Dear colleague,

The resistance of your tapered fin extension can be enclosed between two closed formulas without solving for its two-dimensional current pattern. Here is the problem with its data, followed by the derivation and the numbers.

## Problem

A model doped germanium fin carries current along $z$. Its thickness, measured along $y$, is $2h(z)$, and the fin is symmetric about $y=0$. Its height, measured along $x$, is $W$; this is the width perpendicular to the plane of the flare. Each sidewall makes the angle $\theta$ with the $z$ axis, so

$$h(z)=h_1+z\tan\theta,\qquad 0\le z\le L.$$

| Quantity | Value |
|---|---|
| sidewall angle $\theta$ | 10° |
| thickness at the narrow end, $2h_1$ | 8 nm |
| flare length $L$ | 30 nm |
| fin height $W$ | 40 nm |
| resistivity $\rho$ (assumed, uniform, isotropic) | 1 mΩ cm |

The planes $z=0$ and $z=L$ are equipotentials. All other surfaces are insulating, and conduction is ohmic and steady.

1. Find a lower and an upper bound on the resistance $R$ between the end planes.
2. Give an estimate of $R$ with a guaranteed error.
3. Decide whether a rectangular block of the mean thickness has an admissible resistance.
4. Find the largest sidewall angle for which the upper bound exceeds the lower by at most 2 %.

## Solution

### The lower bound: try a potential

Let $\phi$ be the true potential, equal to $V$ at $z=0$ and to zero at $z=L$. The current density is $\mathbf J=-\nabla\phi/\rho$, with $\nabla\cdot\mathbf J=0$, and the dissipated power is $V^2/R$.

Take any smooth trial potential $\psi$ with the same end values, and write $\psi=\phi+\eta$. Then $\eta=0$ on both ends, and

$$\int\frac{|\nabla\psi|^2}{\rho}\,d\tau=\frac{V^2}{R}-2\int\mathbf J\cdot\nabla\eta\,d\tau+\int\frac{|\nabla\eta|^2}{\rho}\,d\tau .$$

By the divergence theorem the middle integral equals the surface integral of $\eta\,\mathbf J\cdot\mathbf n$. It vanishes, because $\eta=0$ on the ends and $\mathbf J\cdot\mathbf n=0$ on the insulating surfaces. Hence

$$\frac{V^2}{R}\le\int\frac{|\nabla\psi|^2}{\rho}\,d\tau .$$

Now let $\psi$ depend on $z$ alone, with

$$\psi'(z)=-\frac{V}{R_-}\,\frac{\rho}{2h(z)W},\qquad R_-=\int_0^L\frac{\rho\,dz}{2h(z)W}.$$

This has the required total drop $V$. The right-hand side of the inequality becomes $\int_0^L 2hW\psi'^2\,dz/\rho=V^2/R_-$, so $R\ge R_-$.

### The upper bound: try a current

Let $\mathbf j$ be any smooth divergence-free current density that carries the same total current $I$ and does not cross the insulating surfaces. Write $\mathbf j=\mathbf J+\boldsymbol\delta$. Then

$$\int\rho|\mathbf j|^2d\tau=I^2R-2\int\nabla\phi\cdot\boldsymbol\delta\,d\tau+\int\rho|\boldsymbol\delta|^2d\tau .$$

The middle integral equals the surface integral of $\phi\,\boldsymbol\delta\cdot\mathbf n$. On each end $\phi$ is constant and the net flux of $\boldsymbol\delta$ is zero; on the other surfaces $\boldsymbol\delta\cdot\mathbf n=0$. The integral therefore vanishes, and $I^2R\le\int\rho|\mathbf j|^2d\tau$.

Let the trial current spread in proportion to the thickness:

$$j_z=\frac{I}{2hW},\qquad j_y=\frac{I\,y\,h'}{2h^2W},\qquad j_x=0.$$

Its divergence is zero, since $\partial_zj_z=-Ih'/(2h^2W)=-\partial_yj_y$. At $y=\pm h$ the ratio $j_y/j_z$ is $\pm h'$, so the current follows the sidewalls. The power per unit length is

$$\rho W\int_{-h}^{h}\frac{I^2}{4h^2W^2}\left(1+\frac{y^2h'^2}{h^2}\right)dy=\frac{\rho I^2}{2hW}\left(1+\frac{h'^2}{3}\right).$$

Together the two trials give

$$\boxed{\int_0^L\frac{\rho\,dz}{2hW}\;\le\;R\;\le\;\int_0^L\frac{\rho}{2hW}\left(1+\frac{h'^2}{3}\right)dz}$$

The derivation used a smooth, positive $h(z)$ and the stated boundary conditions. It did not require a small slope.

### 1. Numbers for the fin

For straight sidewalls $h'=\tan\theta$ is constant. With $h_2=h_1+L\tan\theta$,

$$R_-=\frac{\rho}{2W\tan\theta}\ln\frac{h_2}{h_1},\qquad R_+=R_-\left(1+\frac{\tan^2\theta}{3}\right).$$

The slope is $\tan\theta=$ 0.1763. The half-thickness grows from $h_1=$ 4 nm to $h_2=$ 9.29 nm, so the logarithm is 0.8426. The prefactor $\rho/(2W\tan\theta)$ has the unit Ω m/m = Ω and equals 708.9 Ω. Therefore, to the printed digits,

- $R_-=$ 597.3 Ω,
- $R_+=$ 603.5 Ω.

These values belong to the model with the assumed resistivity. The ratio $R_+/R_-=$ 1.0104 depends on the angle alone.

### 2. Estimate with a guaranteed error

The midpoint of the interval is $R_-(1+\tan^2\theta/6)$, and $R$ differs from it by at most half the interval:

$$R=R_-\left(1+\frac{\tan^2\theta}{6}\right)\pm R_-\frac{\tan^2\theta}{6}.$$

Numerically, $R=$ (600.4 ± 3.1) Ω. The uncertainty covers the unknown current pattern for the given data; it does not include an uncertainty of $\rho$ or of the dimensions.

### 3. The block of mean thickness

A block of thickness $h_1+h_2$ has

$$R_{\rm b}=\frac{\rho L}{W(h_1+h_2)}=\text{564.3 Ω}.$$

This lies below $R_-$, so the block's resistance is not admissible. The cause is the convexity of $1/h$: the mean of $1/h$ exceeds the reciprocal of the mean of $h$. The block underestimates $R$ by at least $1-R_{\rm b}/R_-=$ 5.5 %.

### 4. The largest angle for the stated tolerance

The relative gap is $R_+/R_--1=\tan^2\theta/3$. Setting it equal to the tolerance $\epsilon$ gives

$$\theta_{\max}=\arctan\sqrt{3\epsilon}=\text{13.8°}.$$

Your sidewall angle is below this limit. Changing $L$, $h_1$, $W$ or the uniform $\rho$ leaves $\theta_{\max}$ unchanged.

The sidewall angle $\theta$ is varied in the plot of $R_+$ and $R_{\rm b}$, each divided by $R_-$, with $2h_1=$ 8 nm and $L=$ 30 nm held fixed; $W$ and $\rho$ cancel. The admissible interval above the lower bound widens with the angle, and its relative width reaches 2 % at $\theta_{\max}$. The block of mean thickness lies below the interval and departs further from it as the flare opens.

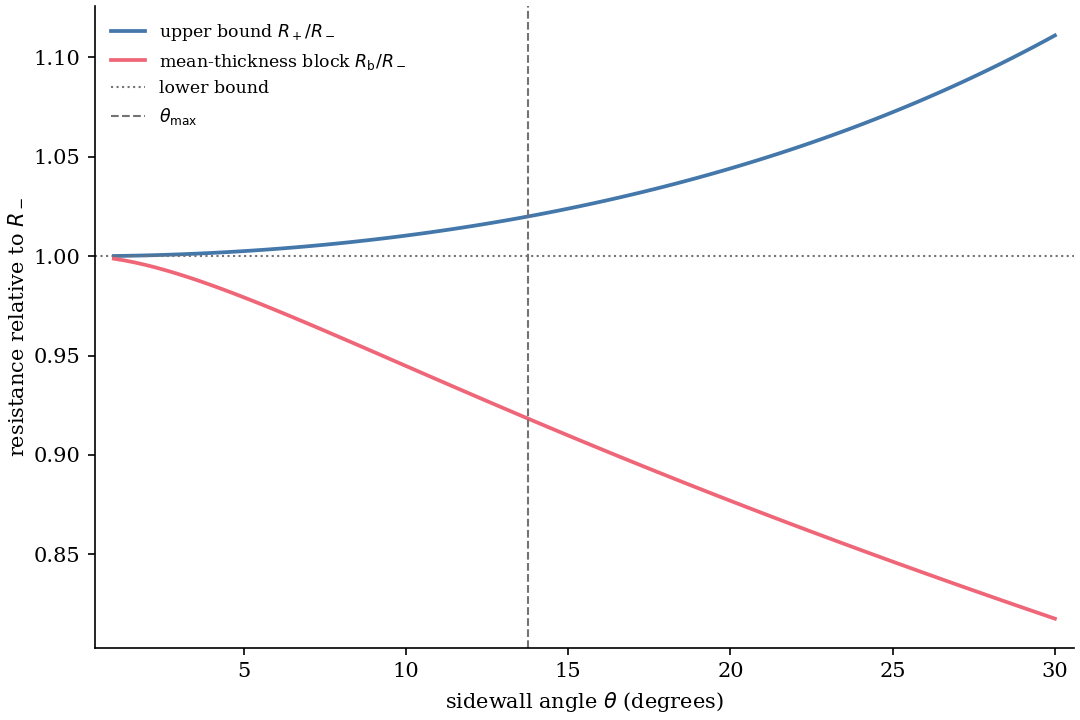

## A check against a solvable flare

You can test the factor one third on a curved flare whose resistance is known in closed form. With a length scale $\ell$, define

$$z+iy=\ell\,[w+a\sin w],\qquad w=u+iv,\quad 0\le u\le\pi,\quad |v|\le v_0.$$

For $a\cosh v_0<1$ the derivative of this map has a positive real part throughout the rectangle, so the map is one-to-one. The lines $u=0$ and $u=\pi$ become the planar ends $z=0$ and $z=\pi\ell$, and $v=\pm v_0$ become the sidewalls. A potential linear in $u$ solves Laplace's equation and sends no current through the sidewalls, hence

$$R=\frac{\pi\rho}{2v_0W}.$$

The upper wall is given by $z/\ell=u+a\sin u\cosh v_0$ and $h/\ell=v_0+a\cos u\sinh v_0$. For $v_0=$ 1 and $a=$ 0.3, inserting this profile in the boxed integrals gives a lower bound of 0.9785 $R$ and an upper bound of 1.002 $R$. The known resistance lies between them, as the inequalities require.